\section*{Question: What does the Kramers--Kronig formula for resist bleaching leave out at 436 nm?}

I want the change in refractive index of a diazonaphthoquinone (DNQ)--novolac film at $L=436$~nm when it is fully bleached. My absorption spectra, taken before and after exposure, run from $l_1=300$~nm to $l_2=500$~nm. The formula I have is
\begin{equation}
n_{\mathrm{unexposed}}(L)-n_{\mathrm{exposed}}(L)=\frac{1}{2\pi^2}\,\mathrm{P}\!\int_{l_1}^{l_2}\frac{A(l)\,dl}{1-(l/L)^2},
\label{eq:asked}
\end{equation}
where $A(l)$ is the bleachable absorption coefficient at wavelength $l$ and P denotes the principal value. It comes with the condition that changes of density and composition leave the spectrum outside the measured range as it was.

Where does the derivation use that condition? If exposure drives gas out of the film or makes it shrink, what is the first correction, and how large is it next to the integral I can evaluate?

\section*{Answer}

The condition is used at one step, where an integral over all wavelengths is cut down to your window. Dropping it adds a term from absorption at shorter wavelengths, which contributes to the index at $L$ although it lies far from $L$. I will derive that term, fix its strength with a sum rule, and evaluate it for a model film.

\subsection*{Where the assumption enters}

Treat the unexposed film (subscript u) and the exposed film (subscript x) as two separate media. Each is a homogeneous, isotropic, non-magnetic, passive insulator with a local, linear response to a probe too weak to bleach it. Fields vary as $e^{-i\omega t}$, the complex index is $n+i\kappa$, and the intensity absorption coefficient is $\alpha=2\omega\kappa/c$. Units are SI, and all wavelengths are vacuum wavelengths.

For such a medium the complex index is analytic in the upper half of the frequency plane and tends to 1 at high frequency. It therefore obeys the Kramers--Kronig relation
\begin{equation}
n(\omega)-1=\frac{2}{\pi}\,\mathrm{P}\!\int_0^\infty\frac{\omega'\kappa(\omega')\,d\omega'}{\omega'^2-\omega^2}
=\frac{c}{\pi}\,\mathrm{P}\!\int_0^\infty\frac{\alpha(\omega')\,d\omega'}{\omega'^2-\omega^2}.
\end{equation}
Put $\omega=2\pi c/L$ and $\omega'=2\pi c/l$. Then $|d\omega'|=2\pi c\,dl/l^2$ and $\omega'^2-\omega^2=(2\pi c/l)^2\,[1-(l/L)^2]$, so that
\begin{equation}
n(L)-1=\frac{1}{2\pi^2}\,\mathrm{P}\!\int_0^\infty\frac{\alpha(l)\,dl}{1-(l/L)^2}.
\label{eq:kk}
\end{equation}

Write this for both states and subtract, defining $\Delta n=n_{\mathrm u}-n_{\mathrm x}$ and $A=\alpha_{\mathrm u}-\alpha_{\mathrm x}$ at every wavelength. Each $\alpha$ is taken per unit thickness of its own state, so a change of density appears in $A$ just as a chemical change does. For $l_1<L<l_2$ the difference splits into
\begin{equation}
\Delta n=\Delta n_{\mathrm w}+\delta n,
\end{equation}
where $\Delta n_{\mathrm w}$ is the window integral on the right of Eq.~\eqref{eq:asked} and
\begin{equation}
\delta n=\frac{1}{2\pi^2}\left(\int_0^{l_1}+\int_{l_2}^\infty\right)\frac{A(l)\,dl}{1-(l/L)^2}.
\label{eq:rest}
\end{equation}
Nothing has been assumed about density or composition up to here. Your formula follows on setting $A=0$ in both integrals of Eq.~\eqref{eq:rest}, and that is the step in question.

The two integrals weight the spectrum differently. For $l\gg L$ the kernel falls off as $-L^2/l^2$, whereas for $l<l_1$ it is at least 1, however far the absorption lies from $L$. From now on I consider the electronic response with the nuclei held fixed, take both states to be transparent beyond $l_2$, and drop the assumption on the short-wavelength side. Since $l/L<1$ there, the kernel expands in a geometric series:
\begin{equation}
\delta n=\frac{1}{2\pi^2}\left(M_0+\frac{M_2}{L^2}+\frac{M_4}{L^4}+\dots\right),
\qquad M_k=\int_0^{l_1}A(l)\,l^k\,dl.
\end{equation}
The leading term is an offset independent of $L$. The moments $M_k$ involve wavelengths you have not measured, so their values must come from further information.

\subsection*{A sum rule constrains the missing part}

Let $N$ be the number density of all electrons in the film. For nonrelativistic electrons in the dipole approximation, the response at high frequency is that of free charges:
\begin{equation}
n-1\;\to\;-\frac{Ne^2}{2\varepsilon_0m_e\omega^2}=-\frac{r_eNL^2}{2\pi},
\qquad r_e=\frac{e^2}{4\pi\varepsilon_0m_ec^2}.
\end{equation}
In the same limit, $L\to0$, the kernel of Eq.~\eqref{eq:kk} becomes $-L^2/l^2$. Comparing the coefficients of $L^2$ gives the Thomas--Reiche--Kuhn sum rule in wavelength form,
\begin{equation}
\int_0^\infty\frac{\alpha(l)}{l^2}\,dl=\pi r_eN.
\label{eq:sum}
\end{equation}
Any part of a spectrum can thus be assigned a strength, expressed as a density of electrons. The strength bleached inside your window is
\begin{equation}
N_{\mathrm w}=\frac{1}{\pi r_e}\int_{l_1}^{l_2}\frac{A(l)}{l^2}\,dl,
\label{eq:Nw}
\end{equation}
which you can compute from your data. Subtracting the sum rules of the two states leaves
\begin{equation}
\int_0^{l_1}\frac{A(l)}{l^2}\,dl=\pi r_e\,(N_{\mathrm u}-N_{\mathrm x}-N_{\mathrm w}).
\label{eq:balance}
\end{equation}

The assumption $A=0$ below $l_1$ therefore requires the electron density to fall by just $N_{\mathrm w}$. A film that keeps its volume and all its atoms has $N_{\mathrm u}=N_{\mathrm x}$, and it cannot meet this requirement if $N_{\mathrm w}>0$: the strength that leaves the window must reappear at shorter wavelengths. A film whose electron density falls by more than $N_{\mathrm w}$ must lose strength at shorter wavelengths as well.

\subsection*{The first correction}

Equation~\eqref{eq:balance} fixes one weighted integral of the unknown spectrum, while $\delta n$ is another. To connect them I define a model by three premises.

\begin{enumerate}
\item The exposed film is transparent inside the window, so that $\alpha_{\mathrm u}=A$ there.
\item Below $l_1$ the spectrum keeps its shape and changes by a common factor: $\alpha_{\mathrm x}=(1-\eta)\,\alpha_{\mathrm u}$.
\item Exposure converts $C$ molecules per unit volume of the unexposed film, and each conversion removes a neutral fragment with $z$ electrons from the film. The area stays fixed and the thickness goes from $d$ to $(1-s)d$, which defines the shrinkage $s$.
\end{enumerate}

Define the background index $n_{\mathrm b}$ as the index that the short-wavelength absorption of the unexposed film produces by itself. By Eq.~\eqref{eq:kk} and the first premise,
\begin{equation}
n_{\mathrm b}-1=\frac{1}{2\pi^2}\int_0^{l_1}\frac{\alpha_{\mathrm u}(l)\,dl}{1-(l/L)^2}=n_{\mathrm u}-1-\Delta n_{\mathrm w}.
\label{eq:nb}
\end{equation}
The second premise says that $A=\eta\,\alpha_{\mathrm u}$ below $l_1$. Equation~\eqref{eq:rest} then becomes
\begin{equation}
\delta n=\eta\,(n_{\mathrm b}-1),
\label{eq:eta}
\end{equation}
so the unmeasured spectrum enters through the single number $n_{\mathrm b}$.

The sum rule now fixes $\eta$. The unexposed film has the strength $N_{\mathrm u}-N_{\mathrm w}$ below $l_1$, and the exposed film has all of its strength there. Counting its electrons with the third premise gives
\begin{equation}
N_{\mathrm x}=(1-\eta)(N_{\mathrm u}-N_{\mathrm w})=\frac{N_{\mathrm u}-zC}{1-s}.
\end{equation}
Solving for $\eta$ and inserting it in Eq.~\eqref{eq:eta} yields
\begin{equation}
\delta n=(n_{\mathrm b}-1)\,\frac{s_*-s}{1-s},
\qquad s_*=\frac{zC-N_{\mathrm w}}{N_{\mathrm u}-N_{\mathrm w}}.
\label{eq:full}
\end{equation}
To first order in the three fractions $zC/N_{\mathrm u}$, $s$ and $N_{\mathrm w}/N_{\mathrm u}$, this is
\begin{equation}
\boxed{\;\delta n\simeq(n_{\mathrm b}-1)\left(\frac{zC}{N_{\mathrm u}}-s-\frac{N_{\mathrm w}}{N_{\mathrm u}}\right)\;}
\label{eq:first}
\end{equation}
and it is to be added to the right side of your formula.

Escaping fragments lower the index of the exposed film and so increase $\Delta n$. Shrinkage packs the remaining electrons more densely and decreases $\Delta n$. The last term is the bleached strength reappearing at short wavelengths, which also decreases $\Delta n$. The three effects cancel at $s=s_*$, where $\eta=0$ and the model satisfies your assumption.

\subsection*{The size at 436 nm}

I represent the DNQ--novolac film by a model whose parameters are all assumed, so the numbers that follow are the model's. For the bleachable band take a parabola,
\begin{equation}
A(l)=A_0\left[1-\left(\frac{l-l_c}{w}\right)^2\right]\quad\text{for }|l-l_c|<w,
\end{equation}
with $A=0$ in the rest of the window. The assumed values are $A_0=1~\mu\mathrm{m}^{-1}$, $l_c=390$~nm and $w=70$~nm. The band lies inside the window and has $A(L)=0.568~\mu\mathrm{m}^{-1}$.

To do the window integral, split the kernel as
\begin{equation}
\frac{1}{1-(l/L)^2}=\frac{L}{2}\left(\frac{1}{L-l}+\frac{1}{L+l}\right)
\end{equation}
and substitute $t=(l-l_c)/w$. Writing $1-t^2=(1-u^2)+(u-t)(u+t)$ gives the integral needed for both terms,
\begin{equation}
g(u)=\mathrm{P}\!\int_{-1}^{1}\frac{1-t^2}{u-t}\,dt=(1-u^2)\ln\left|\frac{u+1}{u-1}\right|+2u.
\end{equation}
The second term takes this form after $t\to-t$. The uncorrected result is
\begin{equation}
\Delta n_{\mathrm w}=\frac{A_0L}{4\pi^2}\left[g\!\left(\frac{L-l_c}{w}\right)+g\!\left(\frac{L+l_c}{w}\right)\right]=0.02565.
\end{equation}
The same substitution turns the integral in Eq.~\eqref{eq:Nw} into $-(A_0/w)\,g'(l_c/w)$, so that
\begin{equation}
N_{\mathrm w}=\frac{A_0}{\pi r_ew}\left[\frac{2l_c}{w}\ln\frac{l_c+w}{l_c-w}-4\right]=0.0707~\mathrm{nm}^{-3}.
\end{equation}

For the rest of the film assume $n_{\mathrm u}(L)=1.65$, an electron density $N_{\mathrm u}=400~\mathrm{nm}^{-3}$, and $C=0.4~\mathrm{nm}^{-3}$ converted molecules. Assume also that the escaping fragment is one $\mathrm{N}_2$ molecule, so that $z=14$. The bleached strength is then $0.177$ electrons per converted molecule, and the electrons that leave outnumber it by a factor of $79$. Equation~\eqref{eq:nb} gives $n_{\mathrm b}=1.624$.

In Eq.~\eqref{eq:first} the loss of fragments contributes $0.00874$, each percent of shrinkage contributes $-0.00624$, and the transfer of strength contributes $-0.00011$. The table lists a closed film ($z=0$, $s=0$) and an open film at three assumed values of the shrinkage. Its last two columns use Eq.~\eqref{eq:full}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Film & $s$ (\%) & $\delta n$, Eq.~\eqref{eq:first} & $\delta n$, Eq.~\eqref{eq:full} & $\Delta n$ & $\delta n/\Delta n_{\mathrm w}$ (\%)\\
\hline
closed & 0 & $-0.00011$ & $-0.00011$ & $0.02554$ & $-0.4$\\
open & 0 & $0.00863$ & $0.00863$ & $0.03428$ & $33.7$\\
open & 1 & $0.00239$ & $0.00241$ & $0.02806$ & $9.4$\\
open & 2 & $-0.00386$ & $-0.00393$ & $0.02172$ & $-15.3$\\
\hline
\end{tabular}
\end{center}

At fixed thickness the open film loses $1.4$\% of its electrons, yet the correction is about a third of $\Delta n_{\mathrm w}$. The reason is that the fractional loss multiplies $n_{\mathrm b}-1$, which is $24$ times $\Delta n_{\mathrm w}$. The correction changes sign at $s_*=1.38$\%.

To keep $|\delta n|$ below a tenth of $\Delta n_{\mathrm w}$, one needs $|\eta|<\theta$, where $\theta=\Delta n_{\mathrm w}/[10(n_{\mathrm b}-1)]$. Since $\eta=(s_*-s)/(1-s)$ decreases with $s$, this means
\begin{equation}
\frac{s_*-\theta}{1-\theta}<s<\frac{s_*+\theta}{1+\theta},
\end{equation}
or a shrinkage between $0.976$\% and $1.79$\% for the open film.

The open film's curve crosses the window value at $s_*=1.38$\% and stays within a tenth of it only over this narrow range. The figure shows $\Delta n=\Delta n_{\mathrm w}+\delta n$ from Eq.~\eqref{eq:full} against the shrinkage at $L=436$~nm, with the model's band, $n_{\mathrm u}$, $N_{\mathrm u}$ and $C$ held fixed. A film from which nothing escapes ($z=0$) starts just below $\Delta n_{\mathrm w}$ and falls at nearly the same rate, so any shrinkage takes it further from the value your formula gives.

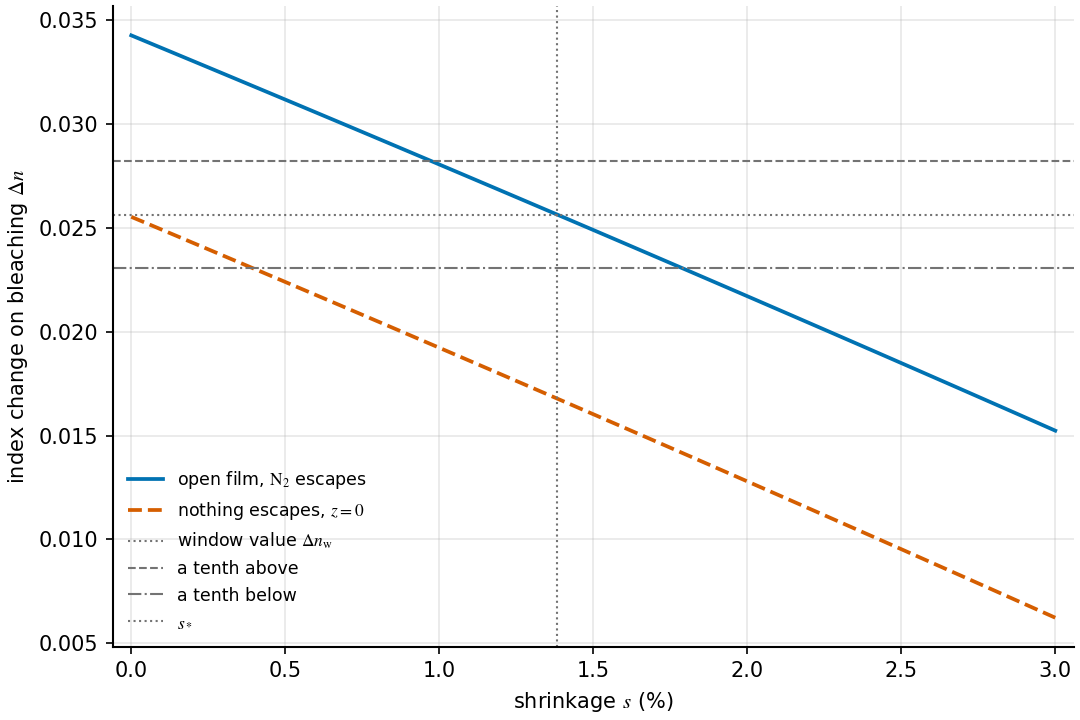

Shrinkage that cancels the correction to the index does not cancel the correction to the optical path. The single-pass path in excess of vacuum is $n-1$ times the thickness. From $n_{\mathrm x}-1=(1-\eta)(n_{\mathrm b}-1)$ and $(1-\eta)(1-s)=1-s_*$, its change on bleaching is
\begin{equation}
(n_{\mathrm u}-1)\,d-(n_{\mathrm x}-1)(1-s)\,d=\left[\Delta n_{\mathrm w}+(n_{\mathrm b}-1)\,s_*\right]d,
\end{equation}
which is independent of $s$. For an open film with an assumed thickness $d=1~\mu\mathrm{m}$, the window integral supplies $25.7$~nm and the correction adds $8.63$~nm.

\subsection*{How the correction depends on where the strength goes}

The entry for the closed film rests on the second premise, which spreads the transferred strength over the whole short-wavelength spectrum. Replace that premise by the weaker one that absorption below $l_1$ decreases nowhere on exposure, so that $A\le0$ there. Write Eq.~\eqref{eq:rest} as
\begin{equation}
\delta n=\frac{1}{2\pi^2}\int_0^{l_1}\frac{A(l)}{l^2}\,W(l)\,dl,
\qquad W(l)=\frac{l^2}{1-(l/L)^2}.
\end{equation}
The weight $W$ rises monotonically from zero to $W(l_1)$. For the closed film, Eq.~\eqref{eq:balance} makes the integral of $A/l^2$ equal to $-\pi r_eN_{\mathrm w}$. Hence
\begin{equation}
-\frac{r_eN_{\mathrm w}}{2\pi}\,W(l_1)\le\delta n<0.
\end{equation}
The lower bound is $-0.00542$, or $21.1$\% of $\Delta n_{\mathrm w}$ in magnitude, and it is approached when the new absorption sits just below the edge of the window.

If all the strength goes into a narrow band at an assumed $l_p=250$~nm, the correction is $-r_eN_{\mathrm w}W(l_p)/(2\pi)=-0.00295$. This is $27$ times the closed-film value in the table, although the two cases have identical spectra inside the window and identical electron densities.

Your spectra thus determine $\Delta n_{\mathrm w}$ and $N_{\mathrm w}$ but leave $\delta n$ open. For the model at 436~nm, a closed film whose short-wavelength absorption decreases nowhere has $\Delta n$ below the window value $0.0257$ by up to $21$\%. An open film whose short-wavelength spectrum scales uniformly has $\Delta n$ above that value by $34$\% at fixed thickness, and below it once the shrinkage exceeds $1.38$\%.